**Task.** A particle sits in one of two neighbouring wells coupled to an ohmic bath. Derive its incoherent tunnelling rate to second order in the bare splitting, find the power laws in temperature and bias, and evaluate the rate for a model of H hopping on a copper surface.

## Premises and conventions (3 marks)

The sites are $|L\rangle$ and $|R\rangle$, with $\sigma_z=|L\rangle\langle L|-|R\rangle\langle R|$. The bias $\varepsilon=E_L-E_R$ is an energy, positive for a downhill hop $L\to R$. The splitting $\Delta$ and the cutoff $\omega_c$ are angular frequencies, and $\beta=1/k_BT$. The Hamiltonian is

$$H=\frac{\varepsilon}{2}\sigma_z-\frac{\hbar\Delta}{2}\big(|L\rangle\langle R|+|R\rangle\langle L|\big)+\sum_j\hbar\omega_j b_j^\dagger b_j+\frac{\sigma_z}{2}\sum_j\hbar g_j(b_j+b_j^\dagger).$$

The bath is a continuum with ohmic spectral density, which defines $\eta>0$:

$$J(\omega)=\sum_j g_j^2\,\delta(\omega-\omega_j)=2\eta\omega\,e^{-\omega/\omega_c}.$$

Before each hop the bath is in thermal equilibrium about the occupied site. The rate is taken to order $\Delta^2$, and the bath correlation is taken to decay in a time short compared with $1/k$.

## Step 1. Golden rule (4 marks)

Let $\Lambda=\sum_j (g_j/2\omega_j)(b_j^\dagger-b_j)$ and $U=e^{\sigma_z\Lambda}$. Since $Ub_jU^\dagger=b_j-\sigma_z g_j/2\omega_j$, the transformation removes the linear coupling and leaves a constant equal for both sites. The hopping operator $|R\rangle\langle L|$ becomes $|R\rangle\langle L|e^{-2\Lambda}$.

For free-bath states $i,f$ with thermal weights $p_i$, the golden rule gives

$$k=\frac{2\pi}{\hbar}\Big(\frac{\hbar\Delta}{2}\Big)^2\sum_{i,f}p_i\,|\langle f|e^{-2\Lambda}|i\rangle|^2\,\delta(\varepsilon+E_i-E_f).$$

Writing the delta function as a time integral gives

$$k=\frac{\Delta^2}{4}\int_{-\infty}^{\infty}dt\,e^{i\varepsilon t/\hbar}C(t),\qquad C(t)=\langle e^{2\Lambda(t)}e^{-2\Lambda(0)}\rangle. \tag{1}$$

For one mode put $\alpha=g/\omega$. Then:

- $e^Ae^B=e^{A+B}e^{[A,B]/2}$ with $[A,B]/2=-i\alpha^2\sin\omega t$, because the commutator is a number.
- The thermal average of a displacement operator of amplitude $z$ is $\exp[-\tfrac12|z|^2\coth(\beta\hbar\omega/2)]$, and here $|z|^2=2\alpha^2(1-\cos\omega t)$.

Multiplying over all modes gives $C=e^{-Q}$ with

$$Q(t)=\int_0^\infty d\omega\,\frac{J(\omega)}{\omega^2}\Big[(1-\cos\omega t)\coth\frac{\beta\hbar\omega}{2}+i\sin\omega t\Big]. \tag{2}$$

## Step 2. Bath correlation in closed form (4 marks)

Write $\coth(\beta\hbar\omega/2)=1+2\sum_{n\ge1}e^{-n\beta\hbar\omega}$. The first term, together with the sine, gives

$$2\eta\int_0^\infty\frac{d\omega}{\omega}e^{-\omega/\omega_c}(1-e^{-i\omega t})=2\eta\ln(1+i\omega_ct).$$

For the thermal terms use $\int_0^\infty\frac{d\omega}{\omega}e^{-a\omega}(1-\cos\omega t)=\frac12\ln(1+t^2/a^2)$ with $a=\hbar\beta(n+\kappa)$, where

$$\kappa=\frac{k_BT}{\hbar\omega_c},\qquad \tau=\frac{t}{\hbar\beta}.$$

Their sum is $2\eta\ln\prod_{n\ge1}[1+\tau^2/(n+\kappa)^2]$, and the product equals $\Gamma(1+\kappa)^2/[\Gamma(1+\kappa+i\tau)\Gamma(1+\kappa-i\tau)]$. Since $1+i\omega_ct=(\kappa+i\tau)/\kappa$ and $\Gamma(1+z)=z\Gamma(z)$,

$$C=\left[\frac{\kappa\,\Gamma(\kappa+i\tau)\,\Gamma(1+\kappa-i\tau)}{\Gamma(1+\kappa)^2}\right]^{2\eta}. \tag{3}$$

The power is continued from $C=1$ at $\tau=0$.

## Step 3. Shift of the contour (3 marks)

Set $\tau=s-iu$ with $0\le u\le\frac12$. The arguments of the two gamma functions in the numerator of (3) then have real parts $\kappa+u>0$ and $1+\kappa-u>0$. The bracket has neither poles nor zeros in this strip, so $C$ is analytic there. By Stirling's formula it decays exponentially for $|s|\to\infty$, so the contour may be moved to $u=\frac12$. There the two gamma functions are complex conjugates, and $e^{i\beta\varepsilon\tau}=e^{\beta\varepsilon/2}e^{i\beta\varepsilon s}$:

$$k=\frac{\Delta^2}{4}\hbar\beta\,e^{\beta\varepsilon/2}\int_{-\infty}^{\infty}ds\,e^{i\beta\varepsilon s}\left[\frac{\kappa\,|\Gamma(\frac12+\kappa+is)|^2}{\Gamma(1+\kappa)^2}\right]^{2\eta}. \tag{4}$$

Now let $\kappa\to0$ at fixed $\beta\varepsilon$, which means $k_BT,|\varepsilon|\ll\hbar\omega_c$. For $\kappa\le\frac12$ the squared modulus is bounded by a constant times $(1+|s|)e^{-\pi|s|}$, so the limit may be taken under the integral. With $|\Gamma(\frac12+is)|^2=\pi/\cosh\pi s$ and $x=\pi s$, the leading term is

$$k=\frac{\Delta^2}{4}\,\frac{\hbar\beta}{\pi}(\pi\kappa)^{2\eta}e^{\beta\varepsilon/2}\int_{-\infty}^{\infty}dx\,\frac{e^{i\beta\varepsilon x/\pi}}{\cosh^{2\eta}x}. \tag{5}$$

## Step 4. The remaining integral (2 marks)

Substitute $y=e^{2x}/(1+e^{2x})$. Then $\cosh^{-2}x=4y(1-y)$, $e^{2x}=y/(1-y)$ and $dx=dy/[2y(1-y)]$. With $q=\beta\varepsilon/2\pi$ the integral becomes a beta function:

$$2^{2\eta-1}\int_0^1dy\,y^{\eta+iq-1}(1-y)^{\eta-iq-1}=2^{2\eta-1}\frac{|\Gamma(\eta+iq)|^2}{\Gamma(2\eta)}.$$

Inserting this in (5), with $\kappa=1/(\hbar\beta\omega_c)$, gives the rate

$$\boxed{k=\frac{\Delta^2}{4\omega_c}\Big(\frac{\hbar\omega_c}{2\pi k_BT}\Big)^{1-2\eta}\frac{|\Gamma(\eta+i\varepsilon/2\pi k_BT)|^2}{\Gamma(2\eta)}\,e^{\varepsilon/2k_BT}} \tag{6}$$

Reversing $\varepsilon$ changes the last factor alone, so $k(-\varepsilon)=e^{-\beta\varepsilon}k(\varepsilon)$, which is detailed balance.

## Step 5. Power laws and renormalised splitting (4 marks)

**Zero bias.** Equation (6) reduces to

$$k=\frac{\Delta^2}{4\omega_c}\frac{\Gamma(\eta)^2}{\Gamma(2\eta)}\Big(\frac{2\pi k_BT}{\hbar\omega_c}\Big)^{2\eta-1}\propto T^{2\eta-1}. \tag{7}$$

For $\eta<\frac12$ the rate rises on cooling; for $\eta>\frac12$ it falls.

**Zero temperature, $\varepsilon>0$.** Here $C=(1+i\omega_ct)^{-2\eta}$, which has the representation

$$C(t)=\frac{1}{\Gamma(2\eta)}\int_0^\infty dv\,v^{2\eta-1}e^{-v}e^{-iv\omega_ct}.$$

The time integral in (1) then gives $2\pi\delta(\varepsilon/\hbar-v\omega_c)$, so

$$k=\frac{\pi\Delta^2}{2\omega_c\Gamma(2\eta)}\Big(\frac{\varepsilon}{\hbar\omega_c}\Big)^{2\eta-1}e^{-\varepsilon/\hbar\omega_c}. \tag{8}$$

For $\varepsilon\ll\hbar\omega_c$ the exponential tends to 1 and $k\propto\varepsilon^{2\eta-1}$. Equation (6) has the same limit, since $|\Gamma(\eta+iq)|^2\to2\pi q^{2\eta-1}e^{-\pi q}$ for $q\to\infty$ and $e^{\varepsilon/2k_BT}=e^{\pi q}$.

**Renormalised splitting.** Let $\eta<1$ and $\Delta<\omega_c$. Define $\Delta_r$ as $\Delta$ times the vacuum overlap $\exp[-\frac12\sum_j(g_j/\omega_j)^2]$ of the modes between $\Delta_r$ and $\omega_c$, with $J=2\eta\omega$ in this interval:

$$\Delta_r=\Delta\exp\Big(-\eta\int_{\Delta_r}^{\omega_c}\frac{d\omega}{\omega}\Big)=\Delta\Big(\frac{\Delta_r}{\omega_c}\Big)^\eta\;\Rightarrow\;\Delta_r=\Delta\Big(\frac{\Delta}{\omega_c}\Big)^{\eta/(1-\eta)}.$$

Hence $\Delta^2\omega_c^{-2\eta}=\Delta_r^{2-2\eta}$, and the prefactor of (6) can be rewritten:

$$\frac{\Delta^2}{4\omega_c}\Big(\frac{\hbar\omega_c}{2\pi k_BT}\Big)^{1-2\eta}=\frac{\Delta_r}{4}\Big(\frac{\hbar\Delta_r}{2\pi k_BT}\Big)^{1-2\eta}. \tag{9}$$

The splitting in (6) is therefore the bare $\Delta$. Replacing it there by $\Delta_r$ while keeping $\omega_c$ would count the dressing twice.

## Step 6. Illustration: model of H on a copper surface (4 marks)

Consider a hop between two equivalent neighbouring sites, so $\varepsilon=0$. The assumed model parameters are $\eta=$ 0.2, $\hbar\omega_c=$ 50 meV and $\Delta=$ 10⁵ s$^{-1}$. The temperatures are 10 K and 20 K.

| $T$ (K) | $\kappa=k_BT/\hbar\omega_c$ | $k$ from (7) (s$^{-1}$) |
|---|---|---|
| 10 | 0.0172 | 0.00119 |
| 20 | 0.0345 | 7.83 × 10⁻⁴ |

The ratio of the second rate to the first is $(T_2/T_1)^{2\eta-1}=$ 0.660: in this model, warming slows the hop.

The plot below shows the rate (6) against temperature for zero bias and for downhill biases of 0.01 and 0.1 meV, with $\eta=$ 0.2, $\hbar\omega_c=$ 50 meV and $\Delta=$ 10⁵ s$^{-1}$ held fixed. At zero bias the rate follows the straight line $T^{2\eta-1}$ through the two table values. The biased rates join this line at high temperature, but on cooling to $k_BT\ll\varepsilon$ they level off at the zero-temperature value (8), which is lower for the larger bias.

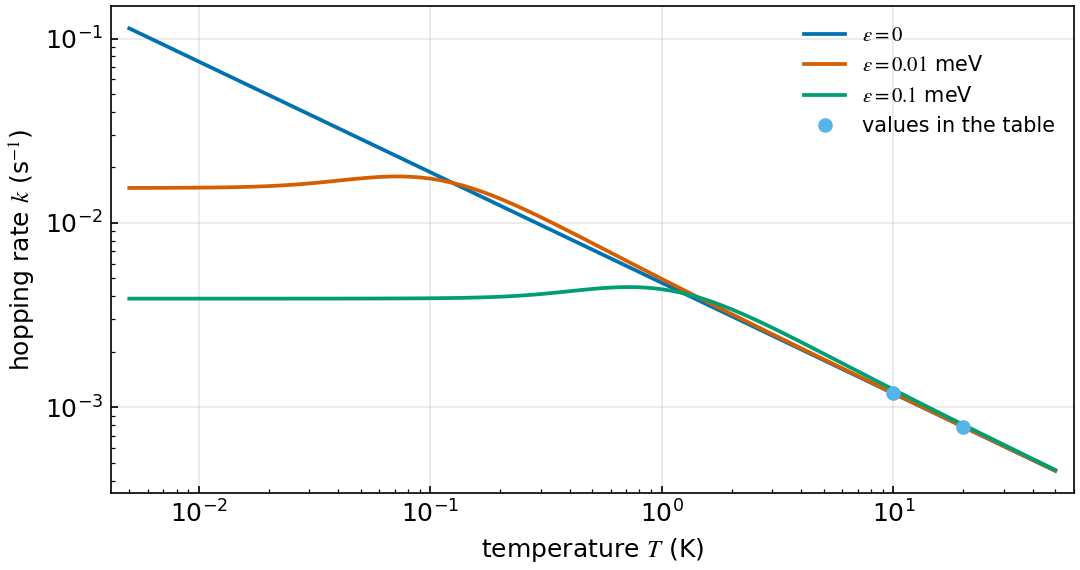

**Check of the premises.**

- At 20 K, the ratio of the rate from numerical integration of (4) with the finite cutoff to that from (7) is 0.9982.
- The integrand of (5) falls as $e^{-2\eta|x|}$ with $x=\pi t/\hbar\beta$, so the correlation time is $\tau_m=\hbar/(2\pi\eta k_BT)$. At 10 K it is 6.08 × 10⁻¹³ s, and $k\tau_m=$ 7.21 × 10⁻¹⁶, which satisfies $k\tau_m\ll1$.

**Check of the prefactor.** The renormalised splitting is $\Delta_r=$ 602 s$^{-1}$. Inserted in the right-hand side of (9) and multiplied by $\Gamma(\eta)^2/\Gamma(2\eta)$, it gives 0.00119 s$^{-1}$ at 10 K, in agreement with the table.